# Exponential decline of NAND flash cost per gigabyte under Wright learning

## Problem

A model producer makes NAND flash. Let

- $N(t)$ be the cumulative output up to time $t$, measured in units of storage capacity and treated as a continuous variable,
- $q(t)=dN/dt$ be the output rate,
- $C$ be the unit cost: the cost, in money of constant value, of the gigabyte being made when cumulative output stands at $N$.

The subscript 0 marks values at $t=0$, with $N_0>0$ and $C_0>0$. Two premises hold for $t\ge 0$.

**Premise 1 (Wright's law).** With a constant learning exponent $b>0$,
$$C=C_0\left(\frac{N}{N_0}\right)^{-b}.$$

**Premise 2 (exponential growth of cumulative output).** With a constant growth rate $g>0$,
$$N(t)=N_0\,e^{gt}.$$

(a) Find the cost ratio for each doubling of cumulative output.

(b) Find $C(t)$, its halving time, and the time at which a target cost is reached.

(c) Relate the halving time of cost to the doubling time of cumulative output, and express it through quantities stated per doubling and per year.

(d) Replace Premise 2 by exponential growth of the output *rate*. Find when the result of (b) still holds, and what replaces it otherwise.

(e) Replace Premise 1 by a power law for the cumulative *average* cost. Show what happens to the halving time.

(f) Evaluate the results of (a) to (c) for a model flash line.

## Solution

### (a) Cost ratio for each doubling

Evaluate Premise 1 at $2N$ and at $N$, and divide. The factors $C_0$ and $N_0$ cancel:
$$\frac{C(2N)}{C(N)}=\frac{(2N/N_0)^{-b}}{(N/N_0)^{-b}}=2^{-b}.$$

The ratio does not depend on $N$, so each doubling multiplies the cost by the same factor
$$r=2^{-b},\qquad 0<r<1.$$

Taking logarithms gives the exponent from the ratio:
$$b=-\frac{\ln r}{\ln 2}.$$

The fractional cost reduction for each doubling is $1-r=1-2^{-b}$. It is a different quantity from $b$ itself.

### (b) Cost as a function of time

Premise 2 gives $N/N_0=e^{gt}$. Insert this into Premise 1 and use $(e^{x})^{y}=e^{xy}$ for real $x$ and $y$:
$$C(t)=C_0\left(e^{gt}\right)^{-b}=C_0\,e^{-bgt}.$$

The same rate follows from the chain rule. Premise 1 gives $d\ln C/d\ln N=-b$, and Premise 2 gives $d\ln N/dt=g$. Hence
$$\frac{d\ln C}{dt}=\frac{d\ln C}{d\ln N}\,\frac{d\ln N}{dt}=-bg.$$

**Halving time.** Let $\tau$ be the time in which the cost falls by half, starting from any $t\ge0$:
$$\frac{C(t+\tau)}{C(t)}=e^{-bg\tau}=\frac12 .$$
The starting time has cancelled. Taking logarithms gives $-bg\tau=-\ln 2$, so
$$\boxed{\;C(t)=C_0\,e^{-bgt},\qquad \tau=\frac{\ln 2}{bg}\;}$$

**Time to a target.** For a target cost $C_*$ with $0<C_*<C_0$, set $C_0e^{-bgt_*}=C_*$ and solve:
$$t_*=\frac{\ln(C_0/C_*)}{bg}=\tau\,\frac{\ln(C_0/C_*)}{\ln 2}.$$

### (c) Halving time and doubling time

Cumulative output doubles in the time $T$ for which $e^{gT}=2$, so
$$T=\frac{\ln 2}{g}.$$

During $T$ the cost changes by the factor
$$e^{-bgT}=e^{-b\ln 2}=2^{-b},$$
in agreement with (a). Dividing the two characteristic times gives
$$\frac{\tau}{T}=\frac1b .$$

Halving the cost therefore takes $1/b$ doublings of cumulative output. If $b<1$, the cost halves more slowly than cumulative output doubles.

Now let cumulative output grow by the factor $G>1$ each year. With time in years, $e^{g}=G$, so $g=\ln G$. Inserting this and $b=-\ln r/\ln 2$ into $\tau=\ln 2/(bg)$ gives the halving time in years:
$$\tau=\frac{(\ln 2)^2}{(-\ln r)\,\ln G}.$$

Over one year the cost is multiplied by $e^{-bg}=G^{-b}$. The fractional decline per year is therefore $1-G^{-b}$, whereas $bg$ is the continuous rate.

### (d) Exponential growth of the output rate

Differentiating Premise 2 gives
$$q(t)=gN_0e^{gt}=gN(t).$$
Premise 2 thus requires the output rate to grow at the rate $g$ and also to start at $q_0=gN_0$.

Now keep the growth but leave the starting value free: $q(t)=q_0e^{gt}$ with any $q_0>0$. Integrating from 0 to $t$ and adding the initial stock of experience $N_0$,
$$N(t)=N_0+\int_0^t q_0e^{gs}\,ds=N_0+\frac{q_0}{g}\left(e^{gt}-1\right).$$

Define
$$\kappa=\frac{gN_0}{q_0}-1,\qquad \kappa>-1 .$$
Then $N_0=(q_0/g)(1+\kappa)$, and the cumulative output becomes
$$N(t)=\frac{q_0}{g}\left(e^{gt}+\kappa\right).$$

Premise 1 gives $d\ln C/dt=-b\,q/N$. Inserting $q$ and $N$ and dividing numerator and denominator by $e^{gt}$,
$$-\frac{d\ln C}{dt}=\frac{b\,q_0e^{gt}}{(q_0/g)(e^{gt}+\kappa)}=\frac{bg}{1+\kappa e^{-gt}} .$$

Three consequences follow.

1. The rate of decline is constant in time if and only if $\kappa=0$, that is, $q_0=gN_0$. This is the case of Premise 2, and the result of (b) holds.
2. If $q_0<gN_0$, then $\kappa>0$ and the cost falls more slowly than at the rate $bg$. If $q_0>gN_0$, then $-1<\kappa<0$ and it falls faster.
3. As $t\to\infty$, $e^{-gt}\to0$ and the rate of decline tends to $bg$ for every allowed $\kappa$.

The two curves approach the same constant level, one from above and one from below. They show the rate of decline of the cost, divided by $bg$, against $gt$ for an initial output rate $q_0$ of twice and half the matching value $gN_0$, that is, for $\kappa=-1/2$ and $\kappa=1$. The horizontal line is the matched case $\kappa=0$, in which the rate equals $bg$ at all times.

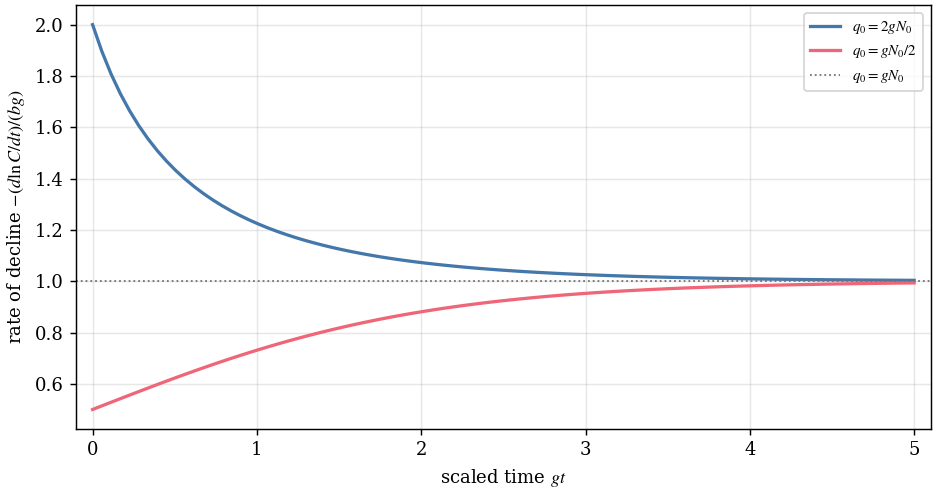

The cost itself follows from $N/N_0=(e^{gt}+\kappa)/(1+\kappa)$:
$$C(t)=C_0\left(\frac{e^{gt}+\kappa}{1+\kappa}\right)^{-b}
=C_0(1+\kappa)^b\,e^{-bgt}\left(1+\kappa e^{-gt}\right)^{-b}.$$

The last factor tends to 1. At late times the curve therefore approaches an exponential with the halving time of (b), and its prefactor is $C_0(1+\kappa)^b$ instead of $C_0$.

### (e) Power law for the cumulative average cost

Let $K(N)$ be the total cost of all output up to $N$, and let $A=K/N$ be the cumulative average cost. Replace Premise 1 by
$$A(N)=A_0\left(\frac{N}{N_0}\right)^{-b},\qquad 0<b<1 .$$

The cost of the next unit is the derivative of the total cost $K=NA$. By the product rule, with $N\,dA/dN=-bA$,
$$C=\frac{dK}{dN}=A+N\frac{dA}{dN}=(1-b)\,A_0\left(\frac{N}{N_0}\right)^{-b}.$$

The condition $b<1$ keeps this cost positive. The unit cost is again proportional to $N^{-b}$, with $C_0=(1-b)A_0$. Under Premise 2 both $A$ and $C$ fall as $e^{-bgt}$, and both have the halving time $\ln 2/(bg)$. The two conventions differ by the constant factor $1-b$ in the level of cost.

### (f) Numerical illustration: a model flash line

All parameters of the line are assumed:

- cost ratio for each doubling of cumulative output: $r=$ 0.75
- yearly growth factor of cumulative output: $G=$ 1.4
- initial unit cost: $C_0=$ 5 cents per gigabyte
- initial cumulative output: $N_0=$ 100 exabytes

The planning horizon is 6 years, and the target cost is 2 cents per gigabyte.

**Learning exponent.** From (a), $b=-\ln r/\ln 2=$ 0.415.

**Growth rate.** From (c), $g=\ln G=$ 0.336 per year. By (d), the matching initial output rate is $gN_0=$ 33.6 exabytes per year.

**Rate of cost decline.** The continuous rate is $bg=$ 0.140 per year. The decline over one full year is $1-G^{-b}=$ 13.0 %.

**Characteristic times.** Cumulative output doubles in $T=\ln 2/g=$ 2.06 years. The cost halves in
$$\tau=\frac{\ln 2}{bg},$$
which is 4.96 years, or $1/b=$ 2.41 doublings of cumulative output.

**Cost at the horizon.** After 6 years cumulative output is 753 exabytes, and the unit cost is $C_0e^{-bgt}=$ 2.16 cents per gigabyte. The horizon is longer than $\tau$, so this is less than half the initial cost.

**Time to the target.** The target of 2 cents per gigabyte is reached at $t_*=\ln(C_0/C_*)/(bg)=$ 6.56 years.

For this model line, the cost per gigabyte thus halves every 4.96 years as long as both premises hold with the assumed parameters.